\section*{Characteristic velocity of an angle-dependent etch front}

\subsection*{1. Premises and conventions}

\begin{itemize}
\item The profile does not vary along $y$. The $x$ axis lies along the mean surface and $z$ points downward, into the film. The front is the graph $z=h(x,t)$; the solid fills $z>h$.
\item The unit normal into the solid is $\mathbf n=(\sin q,\cos q)$ in components $(x,z)$, with $-\pi/2<q<\pi/2$.
\item The front moves along $\mathbf n$ at the rate $R(q)>0$. This rate depends on orientation alone: it is the same function at each position and time, with no dependence on curvature.
\item $R$ is twice continuously differentiable. Primes on $R$ mean $d/dq$.
\item The initial profile $h_0(x)$ is periodic and twice continuously differentiable.
\end{itemize}

Claim: a point of fixed orientation $q$ moves in a straight line at constant velocity
\begin{equation}
v_x=R\sin q+R'\cos q,\qquad v_z=R\cos q-R'\sin q ,
\label{claim}
\end{equation}
until it meets a shock, that is, a corner of the front which such lines enter from both sides.

\subsection*{2. Equation of motion of the front}

Write $p=h_x$ for the slope. The function $z-h(x,t)$ grows into the solid, so its gradient $(-p,1)$ has the direction of $\mathbf n$:
\begin{equation}
\mathbf n=\frac{(-p,1)}{\sqrt{1+p^2}},\qquad p=-\tan q,\qquad \cos q=\frac{1}{\sqrt{1+p^2}} .
\label{normal}
\end{equation}
Let a point stay on the front while it moves with velocity $\mathbf w$. Differentiating $z=h(x,t)$ along its path gives $w_z=h_t+p\,w_x$, hence
\begin{equation}
\mathbf w\cdot\mathbf n=\frac{w_z-p\,w_x}{\sqrt{1+p^2}}=\frac{h_t}{\sqrt{1+p^2}} .
\end{equation}
The left side is the normal speed $R(q)$. Therefore
\begin{equation}
h_t=F(h_x),\qquad F(p)=R(-\arctan p)\,\sqrt{1+p^2}=\frac{R(q)}{\cos q}.
\label{hj}
\end{equation}

\subsection*{3. Lines of constant slope}

Take a region where $h$ is twice continuously differentiable. The $x$ derivative of (\ref{hj}) is
\begin{equation}
p_t-F'(p)\,p_x=0 .
\label{slope}
\end{equation}
Follow the path $X(t)$ defined by $\dot X=-F'(p(X,t))$. Along it
\begin{equation}
\frac{d}{dt}\,p(X(t),t)=p_t+\dot X p_x=p_t-F'(p)p_x=0 .
\end{equation}
So $p$, and with it $q$, is constant on the path. Then $\dot X$ is constant too. The depth on the path changes at the rate
\begin{equation}
\dot Z=h_t+h_x\dot X=F(p)-pF'(p),
\end{equation}
which is also constant. The path in the $(x,z)$ plane is a straight line with
\begin{equation}
v_x=-F'(p),\qquad v_z=F(p)-pF'(p).
\label{vp}
\end{equation}

\subsection*{4. Return to the angle}

From $p=-\tan q$ follows $dq/dp=-\cos^2 q$. With $F=R/\cos q$,
\begin{equation}
F'(p)=-\cos^2 q\left(\frac{R'}{\cos q}+\frac{R\sin q}{\cos^2 q}\right)=-(R\sin q+R'\cos q).
\label{Fprime}
\end{equation}
The first part of (\ref{vp}) becomes $v_x=R\sin q+R'\cos q$. The second part becomes
\begin{equation}
v_z=\frac{R}{\cos q}-\frac{\sin q}{\cos q}\,(R\sin q+R'\cos q)
=\frac{R(1-\sin^2 q)}{\cos q}-R'\sin q=R\cos q-R'\sin q .
\end{equation}
This proves (\ref{claim}) wherever the front is smooth.

With the unit tangent $\mathbf s=(\cos q,-\sin q)$ the result reads
\begin{equation}
\mathbf v=R\,\mathbf n+R'\,\mathbf s .
\label{vector}
\end{equation}
The normal part is the etch rate. The tangential part carries the orientation along the front. Two consequences:
\begin{itemize}
\item For constant $R$, $\mathbf v=R\,\mathbf n$: the lines are the normals of the initial front.
\item For $R=R_0\cos q$, $\mathbf v=(0,R_0)$: the profile sinks without change of shape.
\end{itemize}

\subsection*{5. How long the front stays smooth}

Label each line by its starting abscissa $x_0$ and set $p_0(x_0)=h_0'(x_0)$. Then
\begin{equation}
X=x_0-F'(p_0)\,t,\qquad Z=h_0(x_0)+\left[F(p_0)-p_0F'(p_0)\right]t .
\label{map}
\end{equation}
Differentiate with respect to $x_0$:
\begin{equation}
J\equiv\frac{\partial X}{\partial x_0}=1-F''(p_0)\,p_0'\,t,\qquad
\frac{\partial Z}{\partial x_0}=p_0-p_0F''(p_0)\,p_0'\,t=p_0J .
\label{jac}
\end{equation}
While $J>0$ for all $x_0$, $X$ increases with $x_0$ and each $x$ is reached by one line. The curve (\ref{map}) is then a graph with slope $p_0J/J=p_0$. Its time derivative at fixed $x$ is $\dot Z-p_0\dot X=F(p_0)$, so it solves (\ref{hj}).

A second derivative of $F$ is needed. Differentiating (\ref{Fprime}) once more,
\begin{equation}
F''(p)=\cos^2 q\,\frac{d}{dq}(R\sin q+R'\cos q)=\cos^3 q\,(R+R'').
\label{Fpp}
\end{equation}
Let $\kappa_0=dq/d\ell$ be the initial curvature, with arc length $\ell$ counted toward $+x$, so $dx=\cos q\,d\ell$. Then $p_0'=-\kappa_0/\cos^3 q$ and
\begin{equation}
J=1+\kappa_0\,(R+R'')\,t .
\end{equation}
If $F''(p_0)p_0'$ is positive somewhere, $J$ first reaches zero at
\begin{equation}
t_*=\frac{1}{\max_{x_0}F''(p_0)\,p_0'} .
\label{tstar}
\end{equation}
There $h_{xx}=p_0'/J$ grows without bound, and the smooth solution ends.

\subsection*{6. What happens at a shock}

Premise for later times: the front stays continuous, and its corners are shocks. Let a corner sit at $x=s(t)$ with slopes $p_-$ on its left and $p_+$ on its right. Its depth $h(s(t),t)$ has one rate of change, computed from either side:
\begin{equation}
F(p_-)+p_-\dot s=F(p_+)+p_+\dot s
\quad\Longrightarrow\quad
\dot s=-\frac{F(p_+)-F(p_-)}{p_+-p_-}.
\label{rh}
\end{equation}
Lines enter from both sides if
\begin{equation}
-F'(p_-)>\dot s>-F'(p_+).
\label{lax}
\end{equation}
A line that reaches the corner would pass into the region covered by lines from the other side. The front there already has one depth and one slope at each $x$, so the arriving line ends at the corner. This is the limit stated in the claim.

\subsection*{7. Model of ion milling}

Take a homogeneous model CoFeB film under a uniform parallel ion beam along $+z$. Premises: sputtered atoms do not return, ions do not reflect onto the surface, and the composition at the surface stays constant. A vertical ray meets the graph $z=h(x,t)$ once, so each surface element receives the full beam. With ion flux $\Phi$ through a horizontal plane, the flux per surface area is $\Phi\cos q$. Let the total yield in atoms per ion be
\begin{equation}
Y(q)=Y_0\,(1+a\sin^2 q),
\end{equation}
with an assumed parameter $a>0$, and let $N$ be the atomic density. Then
\begin{equation}
R(q)=\frac{\Phi Y\cos q}{N}=R_0\cos q\,(1+a\sin^2 q),\qquad R_0=\frac{\Phi Y_0}{N}.
\label{model}
\end{equation}
The derivative is $R'=R_0\left[-\sin q\,(1+a\sin^2 q)+2a\sin q\cos^2 q\right]$. In $v_x$ the terms with $(1+a\sin^2 q)$ cancel; in $v_z$ they add with weight $\cos^2 q+\sin^2 q=1$:
\begin{equation}
v_x=2aR_0\sin q\cos^3 q,\qquad v_z=R_0\,(1-a\sin^2 q\cos 2q).
\label{vmodel}
\end{equation}
In terms of slope,
\begin{equation}
F=R_0\left(1+\frac{a p^2}{1+p^2}\right),\qquad
F'=\frac{2aR_0\,p}{(1+p^2)^2},\qquad
F''=\frac{2aR_0(1-3p^2)}{(1+p^2)^3},
\label{Fmodel}
\end{equation}
\begin{equation}
F'''=-\frac{24aR_0\,p(1-p^2)}{(1+p^2)^4}.
\label{F3}
\end{equation}
Equation (\ref{Fpp}) then gives $R+R''=2aR_0\cos 3q$, which is positive for $|q|<\pi/6$, that is, for $|p|<1/\sqrt3$.

\subsection*{8. A rippled film}

Let the initial surface be
\begin{equation}
h_0=-A\cos kx,\qquad k=2\pi/\lambda,\qquad 0<Ak<1/\sqrt3 .
\end{equation}
Crests lie at $x=0$ and its repeats, troughs at $x=\lambda/2$ and its repeats. The slope is $p_0=Ak\sin kx_0$. Define the speed toward the crest
\begin{equation}
G(x_0)=F'(p_0(x_0)),\qquad X=x_0-G(x_0)\,t .
\end{equation}

\textbf{Concavity.} For $0<x_0<\lambda/2$ the slope satisfies $0<p_0<1/\sqrt3$. There $F''>0$, $F'''<0$ and $p_0''=-k^2p_0<0$, so
\begin{equation}
G''=F'''(p_0)\,(p_0')^2+F''(p_0)\,p_0''<0 .
\end{equation}

\textbf{Onset.} $G'=F''(p_0)p_0'$ decreases from crest to trough and is even in $x_0$. Its maximum lies at the crest, where $F''(0)=2aR_0$ and $p_0'=Ak^2$. Equation (\ref{tstar}) gives
\begin{equation}
t_*=\frac{1}{2aR_0Ak^2}.
\label{onset}
\end{equation}

\textbf{The corner.} By reflection symmetry the corner has $p_-=-p_+$ with $p_+>0$. $F$ is even, so (\ref{rh}) gives $\dot s=0$: the shock stays at $x=0$. $F'$ is odd and positive at $p_+$, so (\ref{lax}) holds.

\textbf{Arrival.} The line from $x_0$, with $0<x_0<\lambda/2$, reaches $x=0$ at
\begin{equation}
t_m(x_0)=\frac{x_0}{G(x_0)}=\frac{x_0}{|v_x|}.
\label{arrival}
\end{equation}
Since $G(0)=0$ and $G''<0$, $x_0G'(x_0)<G(x_0)$. Hence $t_m$ increases with $x_0$, starting from the limit $1/G'(0)=t_*$. Up to its arrival a line has $tG(x_0)\le x_0$, so
\begin{equation}
J=1-tG'(x_0)>1-\frac{tG(x_0)}{x_0}\ge 0 .
\end{equation}
No line meets a neighbour before it reaches the crest plane. Each one is straight up to the time (\ref{arrival}).

\textbf{Depths.} At arrival the corner lies at
\begin{equation}
z_c=-A\cos kx_0+v_z\,t_m .
\label{corner}
\end{equation}
The trough has $p=0$ and $v_x=0$, so it sinks at $F(0)=R_0$ and lies at $z_b=A+R_0t_m$. The slope is positive between corner and trough, so the trough is the deepest point.

A second route to $z_c$ follows the crest itself. It sinks at $R_0$ until $t_*$. Afterwards, with $\dot s=0$, it sinks at $F(p_+)$, where $p_+(t)$ is the slope of the line arriving at $t$:
\begin{equation}
z_c=-A+R_0t_*+\int_{t_*}^{t_m}F(p_+(t))\,dt .
\label{route}
\end{equation}

\subsection*{9. Numerical illustration: milling a CoFeB film}

Assumed model parameters: $R_0=$ 0.2~nm/s and $a=$ 1.5. Given geometry: ripple amplitude $A=$ 6~nm, period $\lambda=$ 100~nm, and a flat film bottom 40~nm below the mean initial surface. Follow the point that starts at $x_0=$ 20~nm.

\begin{enumerate}
\item The largest initial slope is $Ak=$ 0.377, below $1/\sqrt3$, so Section 8 applies.
\item The point has slope $p_0=$ 0.359 and orientation $q=-\arctan p_0=$ −19.7$^\circ$.
\item Equation (\ref{vmodel}) gives $v_x=$ −0.169~nm/s and $v_z=$ 0.174~nm/s. The negative $v_x$ points to the crest at $x=0$.
\item The crest turns into a shock at $t_*=$ 70.4~s. The point is then at $x=$ 8.12~nm, still on its straight line.
\item It meets the shock at $t_m=$ 118~s, at depth $z_c=$ 18.7~nm. The integral (\ref{route}) gives 18.7~nm.
\item The trough is then at $z_b=$ 29.7~nm, above the film bottom, so the whole motion takes place in CoFeB. The height from trough to crest has fallen from 12~nm to 11.0~nm.
\end{enumerate}

In this model the orientation $q=$ −19.7$^\circ$ that started at $x_0$ travels at constant velocity for 118~s and then vanishes into the corner at the crest.

How does the smooth ripple acquire a corner, and how does the followed point reach it? The plot shows the height $-z$ of the front at $t=0$, $t_*=$ 70.4~s and $t_m=$ 118~s, with $R_0=$ 0.2~nm/s, $a=$ 1.5, $A=$ 6~nm and $\lambda=$ 100~nm held fixed. The slope at the crest is still continuous at $t_*$ but jumps at $t_m$, and the three marked positions of the point lie on a straight line that ends in this corner.

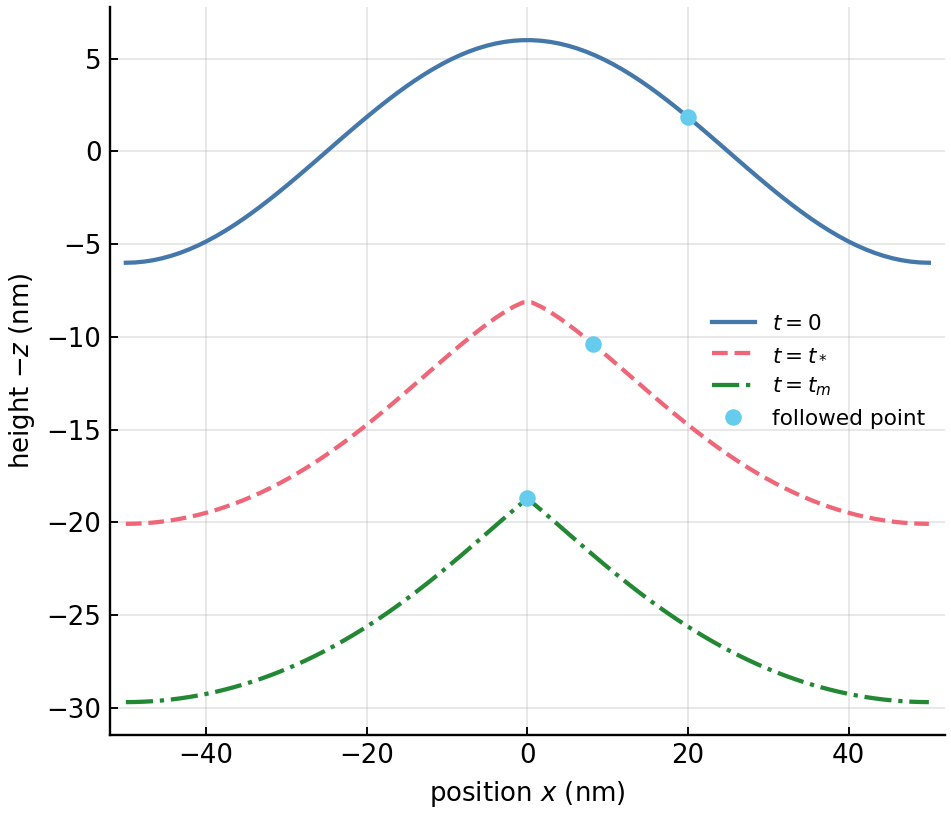

